## What moves the field in an oval memory cell?

**Student:** My hole is slightly oval. The channel surface is an ellipse with semi-axes $a_1>b_1$ and axis ratio $r=a_1/b_1$ = 1.05. The gate is a confocal ellipse with semi-axes $a_2,b_2$. The sums are $s_1=a_1+b_1$ = 80 nm and $s_2=a_2+b_2$ = 120 nm, with $V$ = 10 V across the dielectric. What happens to the field at the channel surface if I make one of these changes?

1. Raise $r$ to 1.10, holding $s_1$, $s_2$ and $V$.
2. Raise $s_2$ to 140 nm, holding the channel ellipse and $V$.
3. Double the permittivity $\varepsilon$, holding $V$.
4. Double $\varepsilon$, holding the charge per length $Q'$.

**Lecturer:** First the premises. Both surfaces are equipotentials, the dielectric is uniform and free of charge, and nothing varies along the axis. Write

$$x=f\cosh u\cos v,\qquad y=f\sinh u\sin v,$$

with $f^2=a_1^2-b_1^2=a_2^2-b_2^2$. Each electrode is a curve of constant $u$, with $a=f\cosh u$ and $b=f\sinh u$. Hence $a+b=fe^u$, and the electrodes are separated by

$$L=u_2-u_1=\ln\frac{s_2}{s_1}.$$

Since $x+iy=f\cosh(u+iv)$ is a conformal map, a potential linear in $u$ satisfies Laplace's equation and fits both electrodes. A step $du$ has length $h\,du$, where $h=f\sqrt{\sinh^2u+\sin^2v}$, so the field magnitude is $E=V/(Lh)$. On the channel surface, $h=b_1$ at the long-axis tips and $h=a_1$ at the middle of the flat sides:

$$E_\text{tip}=\frac{V}{b_1L},\qquad E_\text{side}=\frac{V}{a_1L},\qquad \frac{E_\text{tip}}{E_\text{side}}=\frac{a_1}{b_1}.$$

The surface charge density has magnitude $\varepsilon E$ and the arc element is $h\,dv$. Integrating over $v$ from 0 to $2\pi$ gives $Q'=2\pi\varepsilon V/L$, so the capacitance per length is $C'=2\pi\varepsilon/L$.

Your starting fields are 0.632 V/nm at the tips and 0.602 V/nm at the sides.

### Change 1: a more oval hole

**Student:** The ratio rises by about 4.76 %. So the tip field rises by that much.

**Lecturer:** That would require the side field to stay put. With $s_1$ fixed, $b_1$ shrinks and $a_1$ grows, so the tip field rises and the side field falls. Near $r=1$, each semi-axis changes by half the change in $r$, to first order. Expect about 2.50 % each way.

Now calculate, using $b_1=s_1/(1+r)$ and $a_1=rs_1/(1+r)$. The tip field rises by 2.44 % and the side field falls by 2.22 %.

**Student:** And the capacitance?

**Lecturer:** Unchanged. It contains the sums $s_1$ and $s_2$, which you held. The gate ellipse adjusts its own axis ratio to stay confocal.

### Change 2: a wider gate

**Student:** The mean gap, $(s_2-s_1)/2$, goes from 20 nm to 30 nm. The field should drop by 33.3 %, and the rounder gate should even it out.

**Lecturer:** The sign is right, but the size is too large. The field goes as $1/L$, and the logarithm grows less than in proportion to the gap. The calculated fall is 27.5 %, at tips and sides alike.

The plot below shows the tip field against $s_2$, next to your estimate from the mean gap, with $s_1$ = 80 nm, $r$ = 1.05 and $V$ = 10 V held fixed. Both curves start from the same field at $s_2$ = 120 nm, but your estimate falls faster.

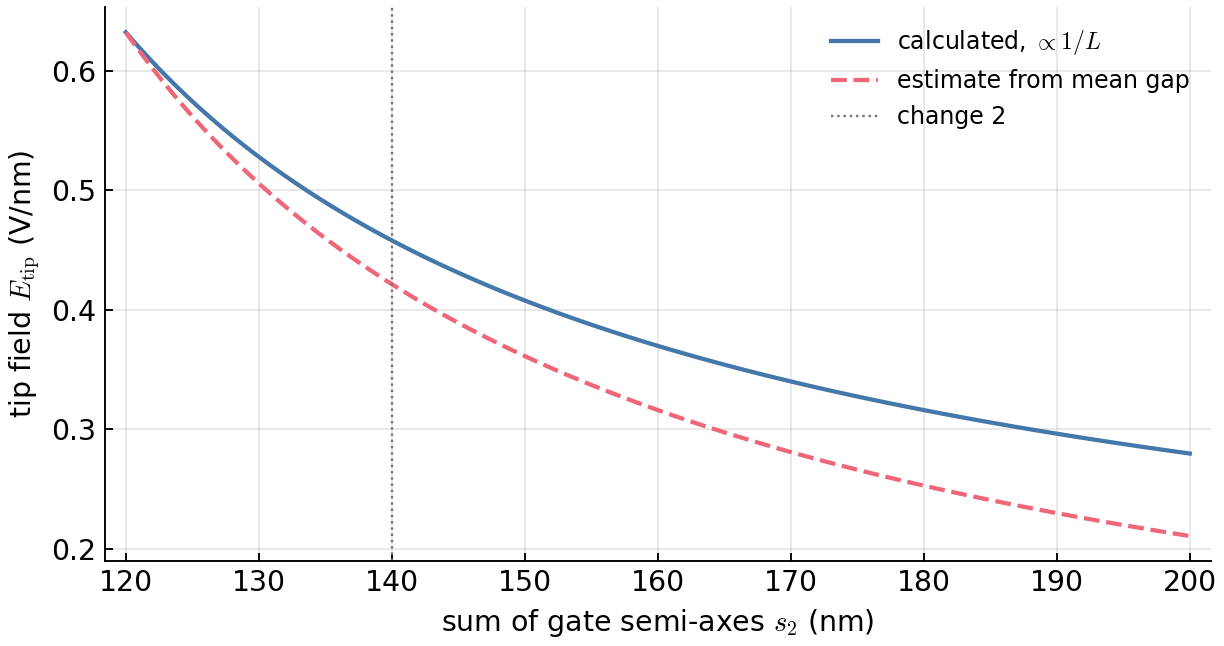

**Student:** But the gate really is rounder!

**Lecturer:** Yes, its axis ratio goes from 1.022 to 1.016. On the channel surface, though, the position enters through $h$, which you haven't changed. The gate enters through $L$, which is common to every point. The field ratio stays at 1.05.

### Changes 3 and 4: a higher permittivity

**Student:** A higher permittivity weakens the field. Surely that covers both cases.

**Lecturer:** Ask what is held. At fixed $V$, the potential is set by the geometry, so neither field changes. $C'$ and $Q'$ double. At fixed $Q'$, the doubled $C'$ halves the voltage, and both fields halve. Substituting $V=Q'L/(2\pi\varepsilon)$ shows it:

$$E_\text{tip}=\frac{Q'}{2\pi\varepsilon b_1}.$$

**Student:** There is no $L$ in that. So if I had held $Q'$ in change 2, the wider gate would have done nothing to the channel field?

**Lecturer:** Right. The voltage would have risen to 13.8 V instead. Here are all four answers:

| Change | $E_\text{tip}$ (V/nm) | $E_\text{side}$ (V/nm) | Field ratio | $C'$ relative to start |
|---|---:|---:|---:|---:|
| Start | 0.632 | 0.602 | 1.05 | 1 |
| 1. More oval | 0.647 | 0.589 | 1.10 | 1 |
| 2. Wider gate | 0.458 | 0.436 | 1.05 | 0.725 |
| 3. Double $\varepsilon$, fixed $V$ | 0.632 | 0.602 | 1.05 | 2 |
| 4. Double $\varepsilon$, fixed $Q'$ | 0.316 | 0.301 | 1.05 | 2 |